Dear colleague,

When you dose sodium onto nickel, you change the number $N$ of adatoms per unit area and read the work function $W$. The six problems below derive a curve $W(N)$ with a minimum from the mutual fields of the adatoms, and show how to extract two atomic parameters from it. Each solution follows its problem.

The conventions are these. Units are SI, $e>0$ is the elementary charge, and $z$ points out of the metal. The moment $p$ belongs to one adatom together with the charge it displaces in the metal, and $p>0$ means that the positive end points outwards. The polarisability volume $\alpha>0$ is defined by an induced moment $4\pi\varepsilon_0\alpha E$ in a field $E$ along $z$.

The model has four premises:
\begin{enumerate}
\item The adatoms are point dipoles in vacuum, normal to one infinite plane.
\item They form a square or a triangular lattice, which keeps its type while $N$ changes.
\item The moment $p_0$ of an isolated adatom and $\alpha$ do not depend on $N$.
\item The metal acts through $p_0$ and $\alpha$ alone; further image fields are left out.
\end{enumerate}

\section*{Problem 1: the field of the neighbours}

Find the field that all other dipoles produce at the site of one adatom, and its dependence on $N$.

\textbf{Solution.} At lateral distance $r$ and height $z$, one dipole has the potential
\begin{equation}
\phi(r,z)=\frac{p}{4\pi\varepsilon_0}\,\frac{z}{(r^2+z^2)^{3/2}} .
\label{eq:pot}
\end{equation}
Its field in the plane is $-\partial\phi/\partial z$ at $z=0$, which equals $-p/(4\pi\varepsilon_0 r^3)$. Every neighbour therefore opposes the moment at the chosen site when all moments are equal.

The sum of $r^{-3}$ over a plane lattice converges. If all distances are scaled by a common factor, the sum scales as the inverse cube of that factor, and $N^{3/2}$ does the same. Their ratio $\xi$ is thus a pure number fixed by the lattice type:
\begin{equation}
E=-\frac{p}{4\pi\varepsilon_0}\,\xi N^{3/2},\qquad
\xi=N^{-3/2}\sum_{\mathbf r\neq 0}\frac{1}{r^3}.
\label{eq:field}
\end{equation}

\section*{Problem 2: the number $\xi$}

Compute $\xi$ for the square and the triangular lattice.

\textbf{Solution.} Split the lattice into parallel rows. Let $a$ be the spacing within a row, $ha$ the distance between adjacent rows, and $ba$ the shift from one row to the next. The square lattice has $h=1$, $b=0$; the triangular one has $h=\sqrt3/2$, $b=1/2$. A site occupies the area $ha^2$, so $N=1/(ha^2)$. With $S=\sum_{\mathbf r\neq0}(a/r)^3$ this gives
\begin{equation}
\xi=h^{3/2}S .
\end{equation}

The row through the origin contributes $2\zeta(3)$ to $S$, where $\zeta$ is the Riemann zeta function. For the other rows use Poisson's summation formula with Basset's integral, valid for $\omega>0$ and $y>0$,
\begin{equation}
\int_{-\infty}^{\infty}\frac{\cos\omega x}{(x^2+y^2)^{3/2}}\,dx=\frac{2\omega}{y}K_1(\omega y),
\end{equation}
where $K_1$ is a modified Bessel function of the second kind. As $\omega\to0$ the right side tends to $2/y^2$. Row number $m\geq1$, at $y=mh$, hence contributes
\begin{equation}
\frac{2}{m^2h^2}+\frac{8\pi}{mh}\sum_{k=1}^{\infty}k\,K_1(2\pi kmh)\cos(2\pi kmb).
\end{equation}
Row $-m$ contributes the same by inversion. Summing over $m$ with $\sum m^{-2}=\pi^2/6$ yields
\begin{equation}
S=2\zeta(3)+\frac{2\pi^2}{3h^2}+\frac{16\pi}{h}\sum_{m=1}^{\infty}\sum_{k=1}^{\infty}\frac{k}{m}\,K_1(2\pi kmh)\cos(2\pi kmb).
\label{eq:S}
\end{equation}
The terms with $k,m\leq4$ give these values:

\begin{center}
\begin{tabular}{lcc}
lattice & $S$ & $\xi$ \\
\hline
square & 9.0336 & 9.0336 \\
triangular & 11.034 & 8.8927
\end{tabular}
\end{center}

\section*{Problem 3: the depolarised moment}

Each moment consists of $p_0$ and the part induced by the neighbours. Find $p$ at density $N$.

\textbf{Solution.} All sites are equivalent, so one unknown $p$ suffices. It appears both as the moment at the chosen site and as the source of the field \eqref{eq:field}:
\begin{equation}
p=p_0+4\pi\varepsilon_0\alpha E=p_0-\xi\alpha N^{3/2}\,p .
\end{equation}
Collecting the terms in $p$ gives Topping's formula,
\begin{equation}
p=\frac{p_0}{1+x},\qquad x=\xi\alpha N^{3/2}.
\label{eq:topping}
\end{equation}
The dimensionless $x$ measures the crowding. The induced part of the moment is $-x\,p_0/(1+x)$, opposite in sign to $p_0$.

\section*{Problem 4: from moment to work function}

Find the change $\Delta W$ relative to the clean surface.

\textbf{Solution.} Averaged over lateral position, the lattice acts as a uniform layer with moment $Np$ per unit area. Integrate \eqref{eq:pot} over this layer for $z>0$:
\begin{equation}
\bar\phi=\frac{Np}{4\pi\varepsilon_0}\int_0^\infty\frac{2\pi r\,z\,dr}{(r^2+z^2)^{3/2}}=\frac{Np}{2\varepsilon_0}.
\end{equation}
For $z<0$ the sign is reversed. The potential thus rises by $Np/\varepsilon_0$ on the way out. An electron has charge $-e$, so its energy outside, measured from the Fermi level of the metal, falls by $eNp/\varepsilon_0$. With \eqref{eq:topping},
\begin{equation}
\Delta W=-\frac{eNp}{\varepsilon_0}=-\frac{e p_0}{\varepsilon_0}\,\frac{N}{1+\xi\alpha N^{3/2}} .
\label{eq:dW}
\end{equation}

\section*{Problem 5: the extremum}

Show that $\Delta W(N)$ has one extremum, and find the density, the moment and the work-function change there.

\textbf{Solution.} Since $dx/dN=3x/(2N)$, differentiating \eqref{eq:dW} gives
\begin{equation}
\frac{d\Delta W}{dN}=-\frac{e p_0}{\varepsilon_0}\,\frac{1-x/2}{(1+x)^2}.
\label{eq:slope}
\end{equation}
The slope vanishes at $x=2$ and at no other finite density. For $p_0>0$ it is negative below that point and positive above, so the extremum is a minimum; for $p_0<0$ it is a maximum. Marking its values with the index m,
\begin{equation}
N_{\mathrm m}=\left(\frac{2}{\xi\alpha}\right)^{2/3},\qquad
p_{\mathrm m}=\frac{p_0}{3},\qquad
\Delta W_{\mathrm m}=-\frac{e p_0N_{\mathrm m}}{3\varepsilon_0}.
\label{eq:min}
\end{equation}

The reason is a competition in the product $Np$. From \eqref{eq:topping},
\begin{equation}
\frac{d\ln p}{d\ln N}=-\frac32\,\frac{x}{1+x}.
\end{equation}
At $x=2$ this equals $-1$: a small relative gain in density is cancelled by an equal relative loss of moment. Beyond that point the loss wins, and the work function turns back although you keep adding sodium.

You can invert \eqref{eq:min} to read both parameters from the minimum of a measured curve:
\begin{equation}
\alpha=\frac{2}{\xi N_{\mathrm m}^{3/2}},\qquad
p_0=-\frac{3\varepsilon_0\,\Delta W_{\mathrm m}}{eN_{\mathrm m}} .
\label{eq:inverse}
\end{equation}
To first order, a relative error $\delta$ in $N_{\mathrm m}$ shifts the inferred $\alpha$ by the relative amount $-3\delta/2$.

Two numbers fitted to two readings test nothing, so use the rest of the curve as well. With $\nu=N/N_{\mathrm m}$ we have $x=2\nu^{3/2}$, and \eqref{eq:dW} becomes
\begin{equation}
\frac{\Delta W}{\Delta W_{\mathrm m}}=\frac{3\nu}{1+2\nu^{3/2}} .
\label{eq:shape}
\end{equation}
This shape contains neither $\xi$, nor $\alpha$, nor $p_0$. In particular, the initial slope of your curve must be three times the slope of the straight line from the clean surface to the minimum. If it is not, at least one premise fails for your layer.

\section*{Problem 6: sodium on Ni(111)}

Apply the result to a model of Na on Ni(111). Assume a triangular sodium lattice, an isolated moment $p_0=$ 5~D (debye) with its positive end outwards, and a polarisability volume $\alpha=$ 25~\AA$^3$. For the clean surface take the compiled work function of polycrystalline nickel, 5.02~eV (Tran 2019), and assume that it may stand for the (111) face. Find the minimum and the work function at half and at twice its density.

\textbf{Solution.} The first relation in \eqref{eq:min}, with the triangular $\xi$, gives
\begin{equation}
N_{\mathrm m}=4.33\ \mathrm{nm}^{-2}.
\end{equation}
The distance between neighbouring sodium atoms is then $a=(hN_{\mathrm m})^{-1/2}=$ 5.17~\AA. The third relation gives a drop of
\begin{equation}
|\Delta W_{\mathrm m}|=2.72\ \mathrm{eV}.
\end{equation}
The other two densities follow from \eqref{eq:shape}, and the moments from \eqref{eq:topping} with $x=2\nu^{3/2}$:

\begin{center}
\begin{tabular}{ccccc}
$N/N_{\mathrm m}$ & $N$ (nm$^{-2}$) & $p$ (D) & $|\Delta W|$ (eV) & $W$ (eV) \\
\hline
$1/2$ & 2.16 & 2.93 & 2.39 & 2.63 \\
$1$ & 4.33 & 1.67 & 2.72 & 2.30 \\
$2$ & 8.65 & 0.751 & 2.45 & 2.57
\end{tabular}
\end{center}

At the minimum the neighbours must induce the moment $-2p_0/3$. The field that does so has the magnitude
\begin{equation}
|E_{\mathrm m}|=\frac{2p_0}{3\cdot4\pi\varepsilon_0\alpha}=4.00\ \mathrm{V/nm}
\end{equation}
and points into the metal.

Suppose instead that every adatom kept its full moment $p_0$ at the density $N_{\mathrm m}$. The drop would be three times as large, 8.15~eV. That exceeds the clean work function, so the vacuum level would lie below the Fermi level. In this model, depolarisation is what keeps $W$ positive at that density.

Adatom density $N$ runs along the horizontal axis of the plot, which shows $W$ for the assumed $\alpha$ and for a smaller and a larger one; the triangular lattice, $p_0=$ 5~D and the clean work function of 5.02~eV are held fixed. All three curves leave the clean surface with the same slope. A smaller $\alpha$ moves the minimum to a higher density and makes it deeper.

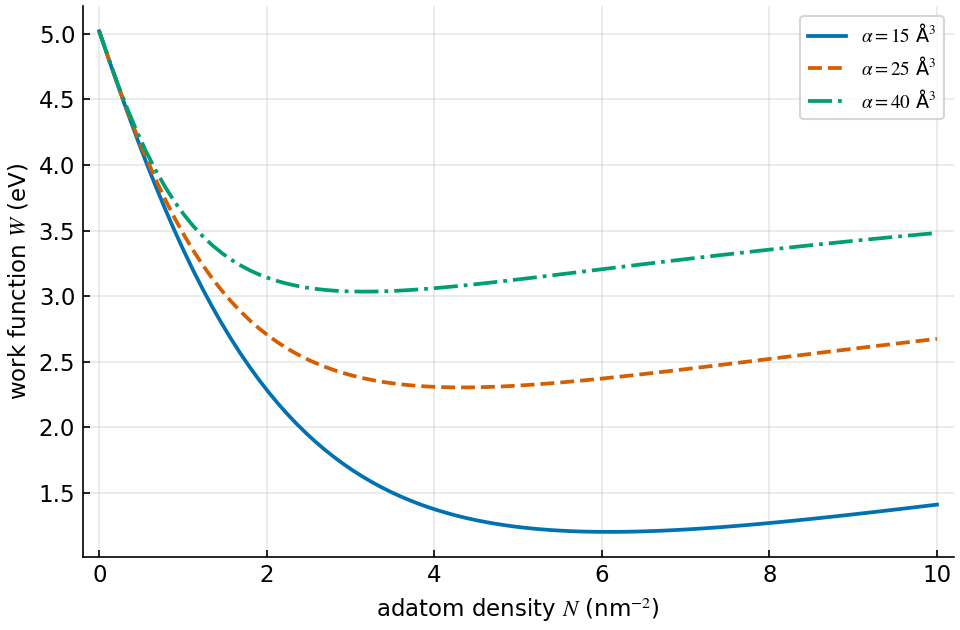

The lattice type matters less. With the same $p_0$ and $\alpha$, \eqref{eq:min} makes $|\Delta W_{\mathrm m}|$ proportional to $\xi^{-2/3}$, and a square lattice gives 2.69~eV in place of 2.72~eV.

These energies and densities belong to the assumed $p_0$ and $\alpha$. For your own layer, first compare the curve with \eqref{eq:shape}; if it agrees, put your measured $N_{\mathrm m}$ and $\Delta W_{\mathrm m}$ into \eqref{eq:inverse} to replace the two assumptions by fitted values.